# Critical depth for suppressor depletion in a copper via

## Premises and the basic length

I take a cylindrical via of radius $a$ and depth $L$, with $z$ measured downward from the mouth. The electrolyte inside is stagnant, the geometry is fixed and the state is steady. Suppressor has diffusivity $D$ and mouth concentration $C_0$. The sidewall consumes it at a flux $w>0$ per wall area wherever the concentration is positive, and the bottom consumes none. I call the wall suppressed where $C>0$ and unsuppressed where $C=0$.

For the section-averaged concentration, a balance over a slice of height $dz$ equates $\pi a^2 D\,C''\,dz$ with $2\pi a\,w\,dz$:
$$C''=\frac{2w}{aD}.$$

In a deep via, supply ends at some depth $z_*$. Below it $C=0$ and no flux passes, so $C(z_*)=C'(z_*)=0$. Two integrations give
$$C(z)=\frac{w}{aD}(z_*-z)^2,\qquad z_*=\sqrt{\frac{aDC_0}{w}}.$$
The condition for this solution is $L\ge z_*$.

**Dimensional check.** The averaged equation contains $w/(aD)$, an amount per length$^5$, and the mouth condition contains $C_0$, an amount per length$^3$. The one length they form is $\sqrt{aDC_0/w}$, up to a numerical factor, which the integration fixes at 1. The full problem in $r$ and $z$ has five quantities ($a,L,D,C_0,w$) and three dimensions (length, time, amount), hence two groups. I choose $L/a$ and $\ell/a$, with
$$\ell=\frac{DC_0}{w},\qquad z_*=\sqrt{a\ell}.$$

## Numbers for the setting

The via is 50 µm wide and 300 µm deep, so $a=$ 25 µm. For the model electrolyte I assume

- $D=$ 10⁻¹⁰ m²/s,
- $C_0=$ 0.1 mol/m³,
- $w=$ 10⁻⁸ mol/(m² s).

These give $\ell=$ 1000 µm and $z_*=$ 158 µm. The via is deeper than $z_*$, and its lower 142 µm is unsuppressed. All depths below are results of this model.

## Shallow and deep limits

I collect $w$, $D$, $C_0$ and $L$ in one ratio:
$$\Lambda=\frac{L}{z_*},\qquad \Lambda^2=\frac{wL^2}{aDC_0}.$$

**Small $\Lambda$** (small $w$ or $L$; large $D$ or $C_0$). The whole wall consumes, and the passive bottom requires $C'(L)=0$. Then
$$C(z)=C_0-\frac{w}{aD}(2Lz-z^2),\qquad \frac{C(L)}{C_0}=1-\Lambda^2 .$$
The drop in concentration at the bottom is therefore linear in $w$ and quadratic in $L$. The formula holds up to $\Lambda=1$, where the bottom concentration vanishes.

**Large $\Lambda$** (large $w$ or $L$; small $D$ or $C_0$). The suppressed fraction of the depth is $1/\Lambda$, which falls as $w^{-1/2}$ and $L^{-1}$ and grows as $(DC_0)^{1/2}$.

**Just past the crossover.** With $\Lambda=1+\eta$ and small $\eta>0$, the unsuppressed fraction is $1-1/\Lambda=\eta-\eta^2+\dots$

The crossover $\Lambda=1$ gives a threshold for each parameter when the others keep their values above:

| Parameter | Threshold | Whole wall suppressed |
|---|---|---|
| $L$ | 158 µm | below |
| $w$ | 2.78 × 10⁻⁹ mol/(m² s) | below |
| $D$ | 3.60 × 10⁻¹⁰ m²/s | above |
| $C_0$ | 0.360 mol/m³ | above |
| $a$, averaged model | 90 µm | above |

## Radius: the radial correction

The average hides a lower concentration at the wall. For a via supplied along its whole depth, I try
$$C(r,z)=C_0-\frac{w}{aD}(2Lz-z^2)+\frac{w}{aD}\left(\frac{a^2}{4}-\frac{r^2}{2}\right).$$
The $z$ part contributes $+2w/(aD)$ to the Laplacian and the $r$ part $-2w/(aD)$, so Laplace's equation holds. The wall flux is $-D\,\partial_rC=w$ at $r=a$, and the bottom flux is zero. The last bracket averages to zero over the section. The mouth condition is thus that the *section average* equals $C_0$, with this radial profile at the mouth.

The concentration is lowest at the bottom corner, $r=a$, $z=L$. Setting it to zero gives the greatest depth with a fully supplied wall:
$$L_w=\sqrt{a\ell-\frac{a^2}{4}} .$$

- **Small $a/\ell$:** $L_w=\sqrt{a\ell}\,\bigl(1-\tfrac{a}{8\ell}+\dots\bigr)$. In the setting the full formula lowers the critical depth by 0.495 µm.
- **Crossover:** $L_w$ has its maximum, $\ell$, at $a=2\ell$. Widening the via raises this greatest depth up to $a=2\ell$ and lowers it beyond.
- **Large $a$:** with $a=4\ell-\varepsilon$ and small $\varepsilon>0$, $L_w=\sqrt{\ell\varepsilon}\,\bigl(1-\tfrac{\varepsilon}{8\ell}+\dots\bigr)$. At $a=4\ell$ the wall concentration is already zero at the mouth.

Under these mouth conditions no radius keeps the wall supplied if $L>\ell$. Here $L<\ell$, and the smallest sufficient radius is
$$a_{\min}=2\ell\left(1-\sqrt{1-L^2/\ell^2}\right),$$
or 92.1 µm, compared with 90 µm from the averaged model.

The greatest depth with a fully supplied wall is plotted against the via radius, with $D$, $C_0$ and $w$ fixed so that $\ell=$ 1000 µm. The two models nearly coincide where they first reach the via depth $L=$ 300 µm. At larger radii the averaged model keeps rising, while $L_w$ peaks at $a=2\ell$ and then falls toward zero.

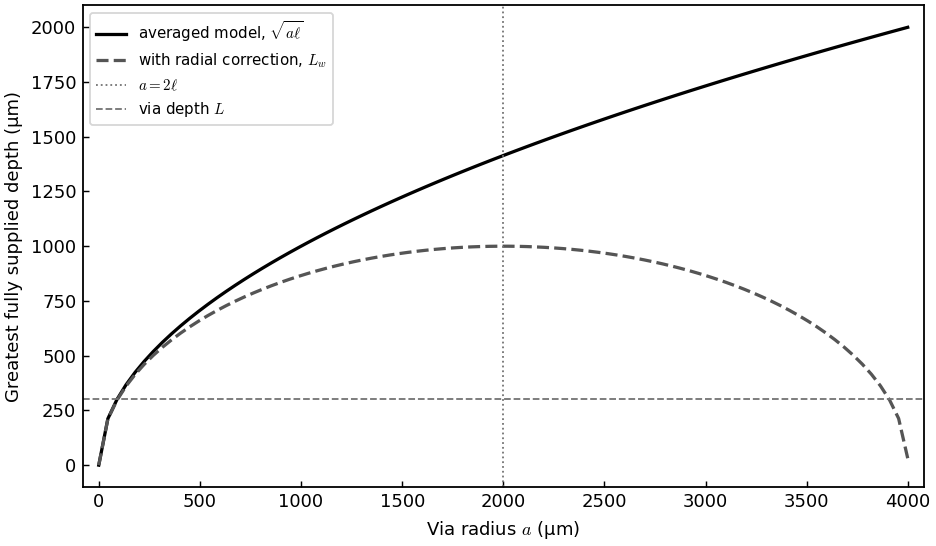

## Access layer above the mouth

Next I return to the averaged model and fix the concentration $C_0$ not at the mouth but at a height $\delta$ above it. The space between is a stagnant column with the via's cross-section and no side loss. This premise fixes the access resistance.

For a deep via the flux per mouth area is $2wz_\delta/a$, where $z_\delta$ is the new depletion depth. The column lowers the mouth concentration by $2wz_\delta\delta/(aD)$. Inserting the reduced value into $z_\delta^2=aDC_{\rm mouth}/w$ gives
$$z_\delta^2+2\delta z_\delta-z_*^2=0,\qquad z_\delta=\sqrt{z_*^2+\delta^2}-\delta .$$

- **Small $\delta$:** $z_\delta=z_*-\delta+\dots$
- **Large $\delta$:** $z_\delta=\dfrac{z_*^2}{2\delta}\left(1-\dfrac{z_*^2}{4\delta^2}+\dots\right)$. The leading depth is now proportional to $aDC_0/w$ instead of its square root.
- **Crossover:** the leading forms $z_*$ and $z_*^2/(2\delta)$ meet at $\delta=z_*/2$, here 79.1 µm.

With an assumed $\delta=$ 50 µm, below the crossover, I get $z_\delta=$ 116 µm. To supply the full depth $L$, the concentration above the column must reach
$$C_{\rm need}=\frac{wL(L+2\delta)}{aD},$$
which is 0.480 mol/m³.

## Consumption that weakens at low concentration

Constant flux is one limit of the saturable law $wC/(C+K)$. I set $\kappa=K/C_0$ and consider a bottomless via with $C=C_0$ at the mouth. Multiplying the balance by $C'$ and integrating upward from $C=C'=0$ gives
$$\frac{D}{2}C'^2=\frac{2w}{a}\left[C-K\ln\left(1+\frac CK\right)\right].$$

For $K>0$ the law is linear near $C=0$, so the tail is exponential and has no point of complete depletion. I therefore define an uptake depth $z_u$: the length of wall that, consuming at the full flux $w$, would match the total uptake. Since $2wz_u/a=D|C'(0)|$,
$$z_u=z_*\sqrt{1-\kappa\ln(1+1/\kappa)} .$$

- **Small $\kappa$:** $z_u=z_*\bigl[1-\tfrac{\kappa}{2}\ln(1/\kappa)+\dots\bigr]$, which recovers the constant-flux depth.
- **Large $\kappa$:** $z_u=\dfrac{z_*}{\sqrt{2\kappa}}\left(1-\dfrac{1}{3\kappa}+\dots\right)$. The profile tends to $C_0e^{-z/\lambda}$ with $\lambda=\sqrt{aDK/(2w)}$, independent of $C_0$.
- **Crossover:** the leading forms meet at $\kappa=1/2$.

An assumed $K=$ 0.005 mol/m³ gives $\kappa=$ 0.0500, on the constant-flux side, and $z_u=$ 146 µm.